# The singularity of the Watson Hamiltonian at linearity

A bent triatomic molecule has three rotations and three vibrations, while a linear one has two rotations and four vibrations. We derive how the rotation about the axis of the straightened molecule joins the bending motion to form a two-dimensional oscillator. The derivation gives the singular term of the Hamiltonian, the form of the wave function near linearity, and the rule that connects the bent and linear quantum numbers.

## 1. Premises and conventions

**Premise 1.** The molecule XY₂ consists of three nonrelativistic point masses, $m_X$ and twice $m_Y$, on one Born–Oppenheimer potential $V$. Spin and electronic angular momentum are left out. The reference geometry is bent, with equal bond lengths.

Let $\mathbf r$ join the two Y nuclei, and let $\mathbf R$ run from their midpoint to X. After the centre of mass is separated, these Jacobi vectors carry the reduced masses $m_Y/2$ and $m$. We absorb the masses by defining

$$\mathbf s_1=\sqrt{m_Y/2}\;\mathbf r,\qquad \mathbf s_2=\sqrt m\;\mathbf R,\qquad m=\frac{2m_Xm_Y}{m_X+2m_Y}.$$

The kinetic energy is then $\tfrac12(\dot{\mathbf s}_1^2+\dot{\mathbf s}_2^2)$, and the inertia tensor is $I_{\alpha\beta}=\sum_i(s_i^2\delta_{\alpha\beta}-s_{i\alpha}s_{i\beta})$, where $\alpha$ and $\beta$ run over $x,y,z$.

**Premise 2.** The molecule-fixed axes obey the Eckart conditions $\sum_i\mathbf s_i^0\times\mathbf s_i=0$, where $\mathbf s_i^0$ are the reference vectors. The vibrations are described by three orthonormal, rectilinear, mass-weighted coordinates $Q_j$, with momenta $P_j=-i\hbar\,\partial/\partial Q_j$.

Under these premises the nuclear motion is governed by the Watson Hamiltonian,

$$H=\frac12\sum_{\alpha\beta}(J_\alpha-\pi_\alpha)\,\mu_{\alpha\beta}\,(J_\beta-\pi_\beta)+\frac12\sum_jP_j^2+U+V,\qquad U=-\frac{\hbar^2}{8}\sum_\alpha\mu_{\alpha\alpha}.\tag{1}$$

Here $J_\alpha$ are the molecule-fixed components of the total angular momentum, $\pi_\alpha$ are those of the vibrational angular momentum, and $U$ is the Watson term. The matrix $\mu$ is the inverse of an effective inertia tensor $I'$. Both $I'$ and $\pi_\alpha$ follow from the Coriolis vectors $\mathbf C_j$:

$$\mathbf C_j=\sum_i\mathbf s_i\times\frac{\partial\mathbf s_i}{\partial Q_j},\qquad I'_{\alpha\beta}=I_{\alpha\beta}-\sum_jC_{j\alpha}C_{j\beta},\qquad \pi_\alpha=\sum_jC_{j\alpha}P_j.\tag{2}$$

Wave functions are normalised with $dQ_1dQ_2dQ_3$ times the volume element of the Euler angles. The sums over $j$ are unchanged by a shift or an orthogonal transformation of the $Q_j$, so these need not be normal coordinates. Equation (1) is defined wherever $I'$ can be inverted.

## 2. The effective inertia tensor

Place the reference molecule in the $xz$ plane, with $z$ parallel to the Y–Y line and $x$ along the bisector. Then $\mathbf s_1^0=(0,0,a)$ and $\mathbf s_2^0=(b,0,0)$, with $a,b>0$. The three Eckart conditions become

$$s_{1y}=0,\qquad a\,s_{1x}=b\,s_{2z},\qquad s_{2y}=0.$$

With $\tan\gamma=b/a$, their general solution is

$$\mathbf s_1=(q\sin\gamma,\;0,\;u),\qquad \mathbf s_2=(w,\;0,\;q\cos\gamma).$$

Since $d\mathbf s_1^2+d\mathbf s_2^2=du^2+dw^2+dq^2$, the coordinates $u,w,q$ satisfy Premise 2. The coordinate $u$ changes the Y–Y distance, $w$ moves X along the bisector, and $q$ makes the two bonds unequal.

All vectors in the cross products of (2) lie in the $xz$ plane, so each $\mathbf C_j$ points along $y$:

$$C_{uy}=-q\sin\gamma,\qquad C_{wy}=q\cos\gamma,\qquad C_{qy}=u\sin\gamma-w\cos\gamma.$$

It follows that $\pi_x=\pi_z=0$, and that $I'$ differs from $I$ in the single element $yy$. Subtracting the three squares from $I_{yy}=u^2+w^2+q^2$ gives that element, and the others follow from the definition of $I$:

$$I'_{yy}=(u\cos\gamma+w\sin\gamma)^2,\qquad I'_{xy}=I'_{yz}=0,$$

$$I'_{xx}=u^2+q^2\cos^2\gamma,\qquad I'_{zz}=w^2+q^2\sin^2\gamma,\qquad I'_{xz}=-q\,(u\sin\gamma+w\cos\gamma).$$

Multiplying out the determinant of the $xz$ block gives a perfect square:

$$I'_{xx}I'_{zz}-(I'_{xz})^2=D^2,\qquad D=uw-q^2\sin\gamma\cos\gamma=(\mathbf s_1\times\mathbf s_2)_y.$$

The cross product vanishes when the two Jacobi vectors are collinear, that is, when the molecule is linear. Inverting the block gives $\mu_{xx}=I'_{zz}/D^2$, $\mu_{zz}=I'_{xx}/D^2$ and $\mu_{xz}=-I'_{xz}/D^2$. Hence

$$U=-\frac{\hbar^2}{8}\left[\frac{u^2+w^2+q^2}{D^2}+\frac{1}{(u\cos\gamma+w\sin\gamma)^2}\right].\tag{3}$$

At a linear geometry $I'$ has no inverse, and $U$ tends to $-\infty$ as that geometry is approached.

## 3. The singular terms along the bend

Follow the symmetric path $q=0$ at fixed $u>0$. On it $w=\sqrt m\,\rho$, where $\rho$ is the distance of X from the Y–Y line. A negative $\rho$ repeats a configuration that is reached by a half turn about $z$, so we take $\rho\ge0$. The tensor $I'$ is diagonal on this path, with

$$I'_{zz}=m\rho^2,\qquad \mu_{zz}=\frac1{m\rho^2},\qquad \mu_{xx}=\frac1{u^2},\qquad \mu_{yy}=\frac1{(u\cos\gamma+\sqrt m\,\rho\sin\gamma)^2}.$$

As $\rho\to0$, the elements $\mu_{xx}$ and $\mu_{yy}$ stay finite, while $\mu_{zz}$ diverges. We now isolate the divergent part in a model.

**Premise 3 (bending model).** The coordinates $u$ and $q$ are frozen, with $q=0$, and their kinetic energies are dropped. So are the $xx$ and $yy$ terms of (1), including their share of $U$. The potential $V(\rho)$ is smooth, is a power series in $\rho^2$ near the origin, and grows without bound at large $\rho$.

Let $\chi$ be the Euler angle of rotation about $z$, so that $J_z=-i\hbar\,\partial/\partial\chi$. The model Hamiltonian does not depend on $\chi$. Its eigenfunctions can therefore be written $\psi(\rho)e^{iK\chi}$, where single-valuedness makes $K$ an integer. Because $\pi_z=0$, the rotational term and the retained Watson term combine to

$$\frac{\hbar^2K^2}{2}\mu_{zz}-\frac{\hbar^2}{8}\mu_{zz}=\frac{\hbar^2\left(K^2-\tfrac14\right)}{2m\rho^2}.\tag{4}$$

The bending kinetic energy is $\tfrac12P_w^2=-(\hbar^2/2m)\,d^2/d\rho^2$. The Schrödinger equation becomes

$$-\frac{\hbar^2}{2m}\psi''+\left[\frac{\hbar^2\left(K^2-\tfrac14\right)}{2m\rho^2}+V(\rho)\right]\psi=E\psi,\qquad\int_0^\infty|\psi|^2\,d\rho=1.\tag{5}$$

The singular term is repulsive for $|K|\ge1$ and attractive for $K=0$.

## 4. Equivalence to motion in a plane

Treat $\rho$ and $\chi$ as polar coordinates in the plane perpendicular to $z$, and define

$$\Phi(\rho,\chi)=\frac{\psi(\rho)}{\sqrt\rho}\,\frac{e^{iK\chi}}{\sqrt{2\pi}}.$$

This function is normalised with the area element $\rho\,d\rho\,d\chi$. For $f=\rho^{-1/2}\psi$, differentiation gives

$$f''=\rho^{-1/2}\left(\psi''-\frac{\psi'}{\rho}+\frac{3\psi}{4\rho^2}\right),\qquad \frac{f'}{\rho}=\rho^{-1/2}\left(\frac{\psi'}{\rho}-\frac{\psi}{2\rho^2}\right).$$

The plane Laplacian is $\nabla^2=\partial_\rho^2+\rho^{-1}\partial_\rho+\rho^{-2}\partial_\chi^2$. The first derivatives of $\psi$ cancel in the sum, and the angular part supplies $-K^2/\rho^2$:

$$\nabla^2\Phi=\frac{e^{iK\chi}}{\sqrt{2\pi\rho}}\left[\psi''-\frac{K^2-\tfrac14}{\rho^2}\,\psi\right].$$

For $\rho>0$, equation (5) is therefore the same as

$$-\frac{\hbar^2}{2m}\nabla^2\Phi+V\Phi=E\Phi.$$

Expression (4) is thus the centrifugal term of a particle of mass $m$ in a plane, and $\hbar K$ is its angular momentum. The Watson term supplies the $-\tfrac14$ that arises when $\sqrt\rho$ is absorbed into the wave function. Written in Cartesian coordinates, the plane equation has no singular coefficient, so the singularity belongs to the coordinates and the normalisation.

## 5. The wave function near linearity

The origin is a regular singular point of (5), so the Frobenius method applies. Insert $\psi=\rho^s(c_0+c_1\rho^2+\dots)$. The most singular power, $\rho^{s-2}$, cancels if

$$s(s-1)=K^2-\tfrac14,\qquad\text{that is,}\qquad s=\tfrac12\pm|K|.$$

For $|K|\ge1$, the lower sign gives $|\psi|^2\propto\rho^{1-2|K|}$. Its integral diverges at the origin, which excludes this solution.

For $K=0$ the two roots coincide, and the independent solutions begin as $\sqrt\rho$ and $\sqrt\rho\,\ln\rho$. Both are square integrable at the origin, so a further condition is needed.

**Premise 4.** The kinetic energy of the plane motion, $(\hbar^2/2m)\int|\nabla\Phi|^2\rho\,d\rho\,d\chi$, is finite.

The logarithmic solution has $\Phi\propto\ln\rho$. Its kinetic energy contains the divergent integral $\int_0 d\rho/\rho$, so it is excluded. For each integer $K$ we obtain

$$\boxed{\psi\propto\rho^{|K|+1/2}\qquad(\rho\to0).}\tag{6}$$

Two consequences follow for numerical work. First, a basis function that is nonzero at $\rho=0$, such as a Gaussian centred on the bent geometry, has a divergent expectation value of (4).

Second, for $K=0$ and real $\psi\simeq c_0\sqrt\rho$, the kinetic and Watson integrands begin as

$$-\frac{\hbar^2}{2m}\psi\psi''\simeq+\frac{\hbar^2c_0^2}{8m\rho},\qquad U\psi^2\simeq-\frac{\hbar^2c_0^2}{8m\rho}.$$

Each integral diverges logarithmically, but the divergent parts cancel in the sum. The two integrands must be added before integrating.

## 6. Linear and bent quantum numbers

### The linear molecule

Take $V=\tfrac12m\omega^2\rho^2$, and set $k=|K|$, $\ell^2=\hbar/(m\omega)$ and $\xi=\rho^2/\ell^2$. Following (6), substitute $\psi=\rho^{k+1/2}e^{-\xi/2}F(\xi)$ into (5). This gives

$$\xi\frac{d^2F}{d\xi^2}+(k+1-\xi)\frac{dF}{d\xi}+nF=0,\qquad n=\frac12\left(\frac{E}{\hbar\omega}-k-1\right).$$

The coefficients of the power series $F=\sum_pF_p\xi^p$ obey

$$\frac{F_{p+1}}{F_p}=\frac{p-n}{(p+1)(p+k+1)}.$$

If the series does not end, $F$ grows as $e^\xi$ times a power of $\xi$, and $\psi$ cannot be normalised. Hence $n=0,1,2,\dots$, and $F$ is the Laguerre polynomial $L_n^k(\xi)$, which has $n$ positive zeros. The energies are

$$E=\hbar\omega\,(2n+|K|+1).\tag{7}$$

The linear quantum number counts the quanta in both bending directions together, so it is defined by $E=\hbar\omega(v_{\rm linear}+1)$. Therefore $v_{\rm linear}=2n+|K|$.

### The bent molecule

Now raise a hump at the origin:

$$V=\tfrac12m\omega^2\rho^2+Ae^{-\rho^2/d^2}+\text{constant}.\tag{8}$$

The slope is $m\omega^2\rho-2\rho\,(A/d^2)\,e^{-\rho^2/d^2}$. For $A>m\omega^2d^2/2$ it vanishes at a minimum $\rho_e>0$, and the molecule is bent. The bend is then counted as a one-dimensional vibration, whose quantum number $v_{\rm bent}$ is the number of nodes of $\psi$ in $0<\rho<\infty$.

Three facts connect the two countings at fixed $K$:

1. The hump shape lies between 0 and 1. By the min–max principle, a change $\delta A$ moves each level by at most $|\delta A|$, so the levels vary continuously.
2. At a given energy, (6) fixes the solution of (5) up to a constant factor. Levels of the same $K$ are therefore nondegenerate and cannot cross.
3. By Sturm's oscillation theorem, the level with $n$ levels below it has $n$ nodes.

A state that starts with $n$ nodes at $A=0$ thus keeps them as the hump rises. Then $v_{\rm bent}=n$, and

$$\boxed{v_{\rm linear}=2\,v_{\rm bent}+|K|.}\tag{9}$$

Equations (4) to (6) hold under Premises 1 to 4. Equation (9) relates two labels of the same state at any hump height in (8).

To distinguish bent from linear behaviour in the energies $E_{n,K}$, we define

$$\mathcal R_n=\frac{E_{n,2}-E_{n,0}}{E_{n,1}-E_{n,0}}.$$

If $\rho$ is held at $\rho_e$, equation (4) gives $E_{n,K}-E_{n,0}=BK^2$ with $B=\hbar^2/(2m\rho_e^2)$, so $\mathcal R_n=4$. For the linear oscillator, (7) gives $\mathcal R_n=2$.

## 7. Numerical illustration: a model of H₂O near its barrier

Take masses of 1.008 amu for H and 15.995 amu for O. The assumed model parameters are a barrier $V_0$ of 11000 cm⁻¹, a distance $\rho_e$ of 0.6 Å, and a shape parameter $t=\rho_e^2/d^2$ of 1.5. The results belong to this model. Energies are divided by $hc$ and counted from the potential minimum.

With $x=\rho/\rho_e$, the potential (8) that has these parameters is

$$V=W\left[e^{t(1-x^2)}-1-t(1-x^2)\right],\qquad W=\frac{V_0}{e^t-1-t}.$$

It equals $V_0$ at $x=0$ and has its minimum, zero, at $x=1$. Comparison with (8) gives $A=We^t$ and $\hbar\omega=2\sqrt{BWt}$. The reduced mass is 1.79 amu, $B$ is 26.2 cm⁻¹, and $\hbar\omega$ is 933 cm⁻¹.

We expand $\psi$ in the normalised oscillator functions of Section 6, each of which obeys (6). The Hamiltonian matrix is

$$H_{nn'}=\left[\hbar\omega(2n+k+1)-W(1+t)\right]\delta_{nn'}+We^t\,G_{nn'}.$$

With $\eta=\ell^2/d^2=2tB/(\hbar\omega)$, the matrix of the hump shape $e^{-\eta\xi}$ is the standard Laguerre integral

$$G_{nn'}=\sqrt{\frac{\Gamma(n+k+1)\,\Gamma(n'+k+1)}{n!\;n'!}}\;\frac{\eta^{n+n'}\;{}_2F_1(-n,-n';k+1;\eta^{-2})}{\Gamma(k+1)\,(1+\eta)^{n+n'+k+1}},$$

where the hypergeometric function ${}_2F_1$ is a finite polynomial. We diagonalise with 30 basis functions for each $K$.

To measure the effect of $U$, we also solve (5) without it, keeping $\psi(0)=0$. The coefficient $K^2-\tfrac14$ then becomes $K^2$, which amounts to setting $k=\sqrt{K^2+\tfrac14}$. For $K=0$ this gives $k=\tfrac12$, so $\psi$ starts as $\rho$ instead of $\sqrt\rho$. The last column lists the resulting rise $\Delta_n$ of the $K=0$ level. All energies are in cm⁻¹.

| $n=v_{\rm bent}$ | $E_{n,0}$ | $E_{n+1,0}-E_{n,0}$ | $E_{n,1}-E_{n,0}$ | $\mathcal R_n$ | $\Delta_n$ |
|---|---|---|---|---|---|
| 0 | 791.4 | 1575.3 | 27.6 | 3.98 | 6.9 |
| 2 | 3899.1 | 1485.8 | 35.8 | 3.95 | 9.0 |
| 4 | 6817.7 | 1368.0 | 54.8 | 3.81 | 14.0 |
| 6 | 9465.2 | 1167.8 | 139.1 | 2.95 | 46.9 |
| 7 | 10633.0 | 1129.0 | 275.9 | 2.33 | 121.3 |
| 8 | 11762.0 | 1227.6 | 457.5 | 2.03 | 229.0 |
| 10 | 14332.9 | 1425.3 | 657.7 | 1.95 | 336.1 |

At the bottom of the well the model behaves as a bent rotor. The ratio $\mathcal R_0$ is close to 4, and $\Delta_0$ is close to $B/4$, the magnitude of the retained Watson term at $\rho_e$.

The barrier top lies between the $K=0$ levels with $v_{\rm bent}=7$ and 8, which (9) labels with $v_{\rm linear}$ equal to 14 and 16. Their spacing is the smallest in the table. For the upper of the two, omitting $U$ shifts the energy by 229 cm⁻¹, more than ten times the shift of the ground level.

At $v_{\rm bent}=10$ the ratio has fallen to 1.95, close to its value for the linear oscillator. The states with $K=0,1,2$ are there nearly equally spaced, as are the successive levels of a two-dimensional oscillator with $v_{\rm linear}$ equal to 20, 21 and 22.

The ratio $\mathcal R_n$ is plotted against the energy $E_{n,0}$ for $n=0$ to 10, with $V_0$ fixed at 11000 cm⁻¹, $\rho_e$ at 0.6 Å and $t$ at 1.5. It stays near the bent-rotor value 4 in the lower half of the well and falls steeply over the last few levels below the barrier top. Above the barrier it lies close to 2, the value for the linear oscillator.

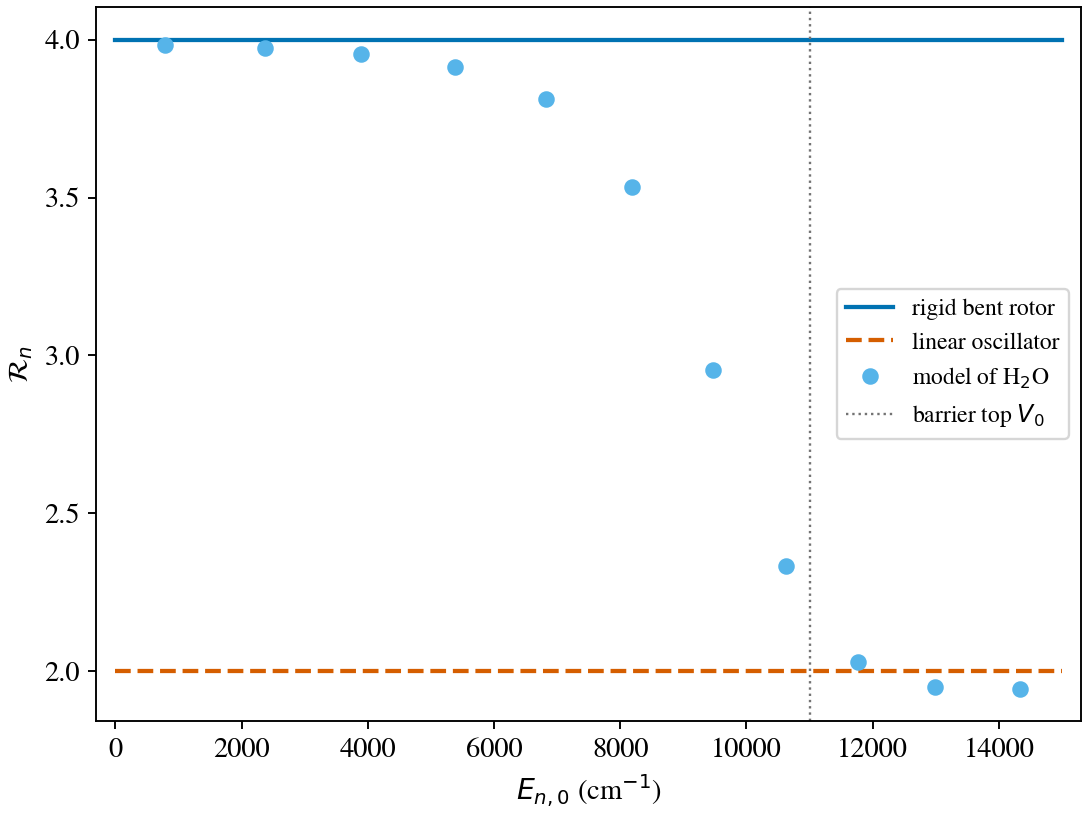

